The small-w assumption in the injection probability

An electron in the channel of a silicon transistor is counted here as injected over the oxide barrier if a collision turns enough of its kinetic energy towards the interface. Let K be the kinetic energy at the collision and φ_b the barrier height, both measured from the conduction-band edge at that point. The field has magnitude E, λ is the mean free path, q is the positive elementary charge, and w = qλE. The usual closed form for the probability of injection,

P₀ = (w/(4φ_b)) exp(−φ_b/w),

rests on w ≪ φ_b. Lowering the temperature lengthens λ and so raises w, which makes this the assumption to examine in a cold device.

Premises

The electron starts at rest in a uniform field. It travels a distance d without collision with probability exp(−d/λ) and gains K = qEd, so the density of K at the collision is exp(−K/w)/w. The collision keeps K and makes the direction isotropic. The band is parabolic and isotropic. P is the probability that the electron then moves towards the interface with normal energy above φ_b.

Let μ be the cosine of the angle between the new velocity and the interface normal. It is uniformly distributed from −1 to 1, and the normal energy is Kμ². Injection requires μ > √(φ_b/K), which selects the fraction ½[1 − √(φ_b/K)] of all directions when K > φ_b, and none otherwise. Hence

P = (1/(2w)) ∫ exp(−K/w) [1 − √(φ_b/K)] dK, with K from φ_b to ∞.

Where the assumption enters

Set b = φ_b/w and K = φ_b + ws. Then

P = ½ exp(−b) ∫ exp(−s) f(s/b) ds, with s from 0 to ∞,

f(u) = 1 − (1 + u)^(−1/2).

Up to this point w may have any positive value. The assumption w ≪ φ_b enters when f(u) is replaced by its tangent at the barrier top, u/2. Since ∫ s exp(−s) ds = 1, this replacement gives P = exp(−b)/(4b), which is P₀.

The tangent says that the cone of successful directions opens in proportion to the excess energy K − φ_b. In fact f is concave, so the cone opens more slowly than that. Because f(u) < u/2 for every u > 0, P₀ exceeds P for every w.

The first correction

The derivatives of f at u = 0 give

f(u) = u/2 − 3u²/8 + r(u).

The third derivative is f‴(u) = (15/8)(1 + u)^(−7/2), which lies between 0 and 15/8 for u > 0. Taylor's theorem therefore gives 0 < r(u) < 5u³/16. This bound holds for all u > 0, so it may be integrated over the whole energy tail, including the part with u > 1 where the power series of f diverges.

With ∫ s² exp(−s) ds = 2 and ∫ s³ exp(−s) ds = 6, the ratio R = P/P₀ obeys

1 − 3/(2b) < R < 1 − 3/(2b) + 15/(4b²).

The first correction is thus

P ≈ (w/(4φ_b)) exp(−φ_b/w) [1 − 3w/(2φ_b)].

Its coefficient has a direct reading. Near the barrier top, f(u) = (u/2)(1 − 3u/4 + …). In the leading integral the excess energy ws carries the weight s exp(−s), whose mean value of s is 2. The average reduction is therefore (3/4)(2/b) = 3/(2b).

The integral can also be done without expansion. In terms of the complementary error function,

P = ½[exp(−b) − √(πb) erfc(√b)],

R = 2b[1 − √(πb) exp(b) erfc(√b)].

The second expression gives the whole deviation from P₀, against which the first correction can be measured.

Size in a cold channel

For the mean free path, take scattering by one nonpolar optical phonon mode of energy ε with a constant matrix element. If ε is dropped beside K, emission and absorption have the same final density of states, proportional to √K. Their summed rate is then proportional to √K(2n + 1), where n is the Bose occupation of the mode. The speed is also proportional to √K, so the mean free path does not depend on K:

λ(T) = λ₀/(2n + 1) = λ₀ tanh(ε/(2k_BT)).

The compiled transverse-optical wavenumber of silicon is 517 cm⁻¹ (Ioffe Institute, 300 K), which gives ε = 64.1 meV. The model uses this value at both temperatures below. The low-temperature limit λ₀ = 10 nm and the barrier φ_b = 3 eV are assumed parameters. The field is set to 3 × 10⁵ V/cm. The results are those of this model channel.

Quantity | 300 K | 77 K
λ (nm) | 8.45 | 10.0
w (eV) | 0.254 | 0.300
φ_b/w | 11.8 | 10.0
P₀ | 1.54 × 10⁻⁷ | 1.13 × 10⁻⁶
P | 1.38 × 10⁻⁷ | 9.95 × 10⁻⁷
First correction, 3w/(2φ_b) (%) | 12.7 | 15.0
Full reduction, 1 − R (%) | 10.6 | 12.2

At 77 K the first correction lowers the injection probability by 15.0 % of P₀. The full reduction is 12.2 %, smaller than the first correction, as the lower bound on R requires. The two differ by 2.83 percentage points, within the limit 15/(4b²), which is 3.75 percentage points here.

How closely does the first correction follow the full reduction as w/φ_b grows? Both are plotted in per cent of P₀ against w/φ_b, the only quantity on which they depend, and the vertical lines mark the model channel at 300 K and 77 K with E = 3 × 10⁵ V/cm, φ_b = 3 eV and λ₀ = 10 nm held fixed. The curves nearly coincide at small w/φ_b and then separate, with the first correction above the full reduction throughout.

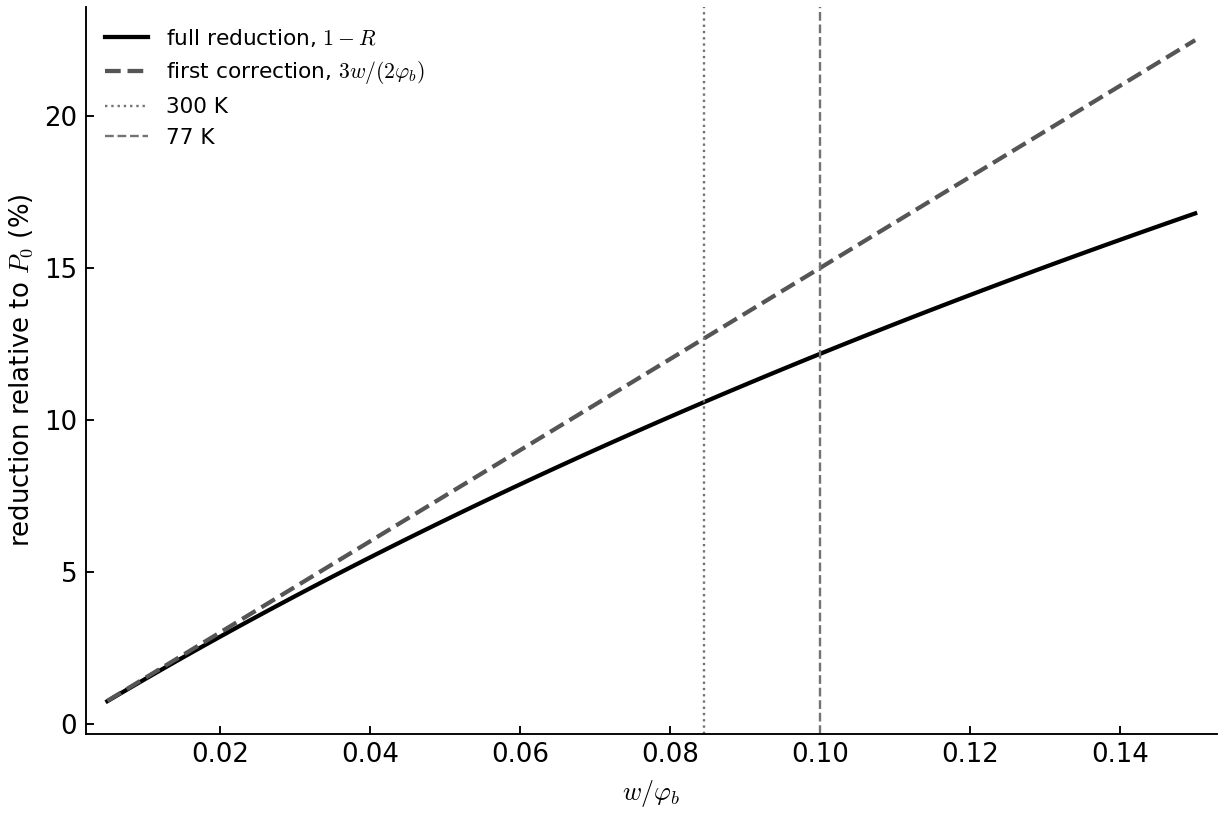

The longer mean free path increases the correction in proportion to λ at fixed field and barrier. The full reduction increases too: f is concave with f(0) = 0, so f(u)/u falls as u grows, and R falls as w rises.

A comparison of two temperatures retains the difference of their corrections. To first order, the ratio P(77 K)/P(300 K) is lower than the ratio of the P₀ values by the fraction 3(w₁ − w₂)/(2φ_b), where w₁ and w₂ belong to 77 K and 300 K. This fraction is 2.32 %. The full expressions give a reduction of 1.78 %. Part of the error thus cancels in the temperature ratio, while the probability at either temperature carries its own correction in full.

A criterion for the field

The lower bound on R turns the condition w ≪ φ_b into a definite one. The reduction 1 − R stays below a chosen tolerance η if 3w/(2φ_b) ≤ η, that is, if

E ≤ 2ηφ_b/(3qλ).

For η = 5 % and the mean free path at 77 K, the limit is 1.00 × 10⁵ V/cm. The field used above exceeds it, so this criterion does not justify P₀ there at that tolerance, and the computed full reduction confirms that the tolerance is missed. Since the limit varies as 1/λ, cooling the channel lowers the field up to which the criterion guarantees the chosen accuracy.